# Taper from redeposited SiCl$_4$ in a two-layer etching model

## Problem

A polysilicon gate is etched in Cl$_2$/O$_2$. Each silicon atom removed enters the gas as one SiCl$_4$ molecule, and some of these molecules build a silicon-containing film on the sidewalls. The resulting taper is modelled with one gas population and two successive silicon layers.

**Premises**

1. Layers of thickness $d$ are removed one after another, each in an instant. The time between removals is $\tau$, so the mean etch rate is $E=d/\tau$.
2. Removal is vertical. A new layer is cut flush with the outer surface of the film present at that moment. Neither film nor silicon is etched sideways.
3. The gas is well mixed in the volume $V$. Its number of product molecules $N$ decays as $\dot N=-N/T$ between removals. The lifetime $T$ includes every net loss: pumping, chamber walls and sidewall film.
4. The flux on an unobstructed plane is $(N/V)\,v/4$, with mean thermal speed $v=\sqrt{8k_\mathrm BT_\mathrm g/(\pi m)}$. A sidewall receives the fraction $g$ of this flux, uniformly over mask and silicon. This fraction counts all arrivals, including molecules returned by the floor.
5. An arriving molecule sticks with probability $s$ and adds one silicon atom to a film holding $n_\mathrm{film}$ silicon atoms per volume. The floor keeps no film.
6. The etched area $A$ is the same for each layer: the displacement of the edges is not fed back into $A$. The quantities $T$, $s$ and $g$ do not change with rate or depth.

The taper angle $\theta$ is measured from the vertical, and positive $\theta$ means that the silicon line widens downwards.

**Data of the model**

| Quantity | Value | Status |
|---|---|---|
| Molecular mass $m$ | 169.9 amu | given |
| Gas temperature $T_\mathrm g$ | 350 K | given |
| Reactor volume $V$ | 3 × 10⁴ cm³ | given |
| Etched area $A$ | 200 cm² | given |
| Fast etch rate | 4 nm/s | given |
| Slow etch rate | 1 nm/s | given |
| Final depth $H$ | 100 nm | given |
| Layer thickness $d$ | 2 nm | assumed |
| Product lifetime $T$ | 0.5 s | assumed |
| View factor $g$ | 0.5 | assumed |
| Sticking probability $s$ | 0.002 | assumed |
| Silicon atom density $n_\mathrm{Si}$ | 5 × 10²² cm⁻³ | assumed |
| Film silicon density $n_\mathrm{film}$ | 2 × 10²² cm⁻³ | assumed |

**Questions**

(a) Find the time integral of $N$ over one cycle once the gas repeats itself from cycle to cycle.

(b) Derive the taper between two successive layers.

(c) Evaluate it at both etch rates.

(d) The reactor contains no product before the first removal. Find the edge displacement after $J$ cycles.

(e) Compare the model with the general statement for continuous etching, and with deposition from a precursor of fixed density.

## Solution

### (a) Gas exposure in one cycle

Removing one layer releases

$$M=A\,d\,n_\mathrm{Si}$$

molecules. Let $N_+$ be the population just after a removal, and let $r=e^{-\tau/T}$. At the end of the cycle $rN_+$ molecules remain, and the next removal adds $M$. Repetition requires

$$N_+=rN_++M,\qquad N_+=\frac{M}{1-r}.$$

The exposure in one cycle is therefore

$$\int_0^\tau N_+e^{-t/T}\,dt=N_+T(1-r)=MT.$$

The cycle time has cancelled. A short cycle starts with a larger population but leaves less time for deposition, and the two factors compensate exactly.

The same result follows from counting molecules. Each one spends a mean time $T$ in the gas, so one layer contributes $MT$ molecule-seconds in total, spread over its own cycle and the later ones. In the repeating state, the contributions to one cycle from the layer removed at its start and from all earlier layers add up to this same total.

### (b) From exposure to taper

The film grows normal to the sidewall at the rate

$$\dot x=\frac{g\,s\,v}{4n_\mathrm{film}V}\,N(t).$$

Integration over one cycle, with the result of (a), gives the added thickness

$$w=\frac{g\,s\,v}{4n_\mathrm{film}V}\,MT
=\frac{g\,s\,v\,T\,A\,d\,n_\mathrm{Si}}{4n_\mathrm{film}V}.$$

The first of the two layers is cut flush with the film surface. Its fresh wall and the older film above it then both grow outwards by $w$, so the film surface stays vertical. The second layer is cut flush with this new surface. Its edge is displaced by $w$ from the edge of the first layer, and it lies deeper by $d$. The line through corresponding corners of the two layers has

$$\boxed{\tan\theta=\frac wd=\frac{g\,s\,v\,T\,A\,n_\mathrm{Si}}{4n_\mathrm{film}V}}$$

Neither $\tau$ nor $E$ appears, and the arbitrary layer thickness $d$ has cancelled as well. The outer film surface is vertical; the taper belongs to the silicon beneath it.

**Dimension check.** The product $vTA$ is a volume. Divided by $V$ it is a pure number, as are $g$, $s$ and $n_\mathrm{Si}/n_\mathrm{film}$.

### (c) Numbers at two etch rates

The mean thermal speed is 209 m/s. The boxed formula gives

$\tan\theta=$ 0.0435, hence $\theta=$ 2.49°.

The film added in one cycle is $w=$ 0.0870 nm, understood as an average over the sidewall area. The time-averaged product density is

$$\bar n=\frac{MT}{\tau V}=\frac{E A n_\mathrm{Si}T}{V},$$

and the mean film growth rate is $D=w/\tau$.

| Quantity | Fast etch | Slow etch |
|---|---|---|
| Cycle time $\tau$ (s) | 0.500 | 2 |
| Population after removal, $N_+/M$ | 1.58 | 1.02 |
| Mean product density $\bar n$ (cm⁻³) | 6.67 × 10¹³ | 1.67 × 10¹³ |
| Mean film growth rate $D$ (nm/s) | 0.174 | 0.0435 |
| Film per cycle $w$ (nm) | 0.0870 | 0.0870 |
| $\tan\theta$ | 0.0435 | 0.0435 |

The density and the growth rate follow the etch rate. The film per cycle and the taper do not. These values belong to the model with its assumed parameters.

### (d) Start with an empty reactor

Number the cycles $k=1,2,\dots$, with the first removal at the start of cycle 1. The population just after removal $k$ is the geometric sum

$$N_k=M\sum_{i=0}^{k-1}r^i=M\,\frac{1-r^k}{1-r}.$$

The film added in cycle $k$ is proportional to $N_kT(1-r)$, so

$$w_k=w\,(1-r^k).$$

The two-layer slope $w_k/d$ depends on the rate through $r=e^{-d/(ET)}$ and approaches the boxed value as $k$ grows. In the first cycle the film thickness is 0.0550 nm for the fast etch and 0.0854 nm for the slow etch.

Summing over $J$ cycles gives the edge displacement at the depth $Jd$:

$$x_J=\sum_{k=1}^{J}w_k=w\left[J-\frac{r(1-r^J)}{1-r}\right].$$

The depth $H$ corresponds to $J=H/d=$ 50 cycles. There the displacement per side is 4.300 nm for the fast etch and 4.349 nm for the slow etch. A gas in its repeating state from the first cycle on would give $Jw=H\tan\theta=$ 4.351 nm.

The shortfall tends to

$$\Delta x=\frac{wr}{1-r}=\frac{w}{e^{\tau/T}-1}$$

for large $J$. It is a fixed offset set near the top of the profile; the slope below it tends to the rate-independent value.

### (e) Comparison with the general statement

**Continuous etching.** Let the floor descend steadily at the rate $E$. The gas balance is

$$\dot N=E A n_\mathrm{Si}-\frac NT,$$

with the steady solution $N=E A n_\mathrm{Si}T$. The film growth rate is then

$$D=\frac{g\,s\,v}{4n_\mathrm{film}V}\,E A n_\mathrm{Si}T.$$

During $dt$ the floor descends by $E\,dt$, while the film surface, and with it the foot of the silicon wall, advances by $D\,dt$. Hence

$$\tan\theta=\frac DE=\frac{g\,s\,v\,T\,A\,n_\mathrm{Si}}{4n_\mathrm{film}V}.$$

This equals the two-layer result for every $d$, not merely in the limit of thin layers. The reason is the cancellation in (a): the film records the number of molecules released per depth, and this number is $A n_\mathrm{Si}$ in both descriptions.

The start-up offset also has a continuous counterpart. With $\tau=d/E$ and $w=d\tan\theta$,

$$\lim_{d\to0}\frac{d\tan\theta}{e^{d/(ET)}-1}=E\,T\tan\theta.$$

It is the silicon depth etched during one lifetime, multiplied by the slope. For the fast etch this limit is 0.0870 nm, and for the slow etch it is 0.0218 nm.

**Precursor of fixed density.** Now let the film form from a gas of constant density $n_0$ that does not come from the etched silicon, with the same $g$, $s$, $v$ and $n_\mathrm{film}$, and one film-forming atom per molecule. The film per cycle becomes $g s v n_0\tau/(4n_\mathrm{film})$, and

$$\tan\theta_0=\frac{g\,s\,v\,n_0}{4n_\mathrm{film}E}.$$

This slope varies as $1/E$: changing from the fast to the slow rate multiplies its tangent by 4. For redeposited etch product, the supply contributes a factor $E$ that cancels this $1/E$.

The etch rate $E$ is varied in the plot of the two slopes, with all other data of the model held at their tabulated values and $n_0$ fixed at 1.67 × 10¹³ cm⁻³, the mean product density of the slow etch. The slope from redeposited product stays level, while the slope from the fixed-density precursor falls as $1/E$ and crosses it at 1 nm/s.

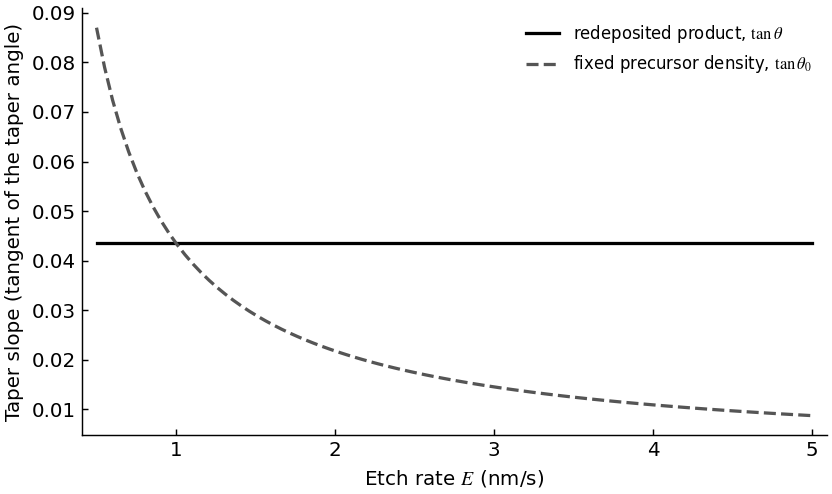

**Role of fixed $T$ and $s$.** The boxed slope is proportional to the product $sT$. If a change of plasma conditions alters the etch rate and also $sT$, the taper changes in proportion to $sT$. With $g$, $v$, $A$, $V$ and the two densities unchanged, rate independence therefore requires that $sT$ stay fixed.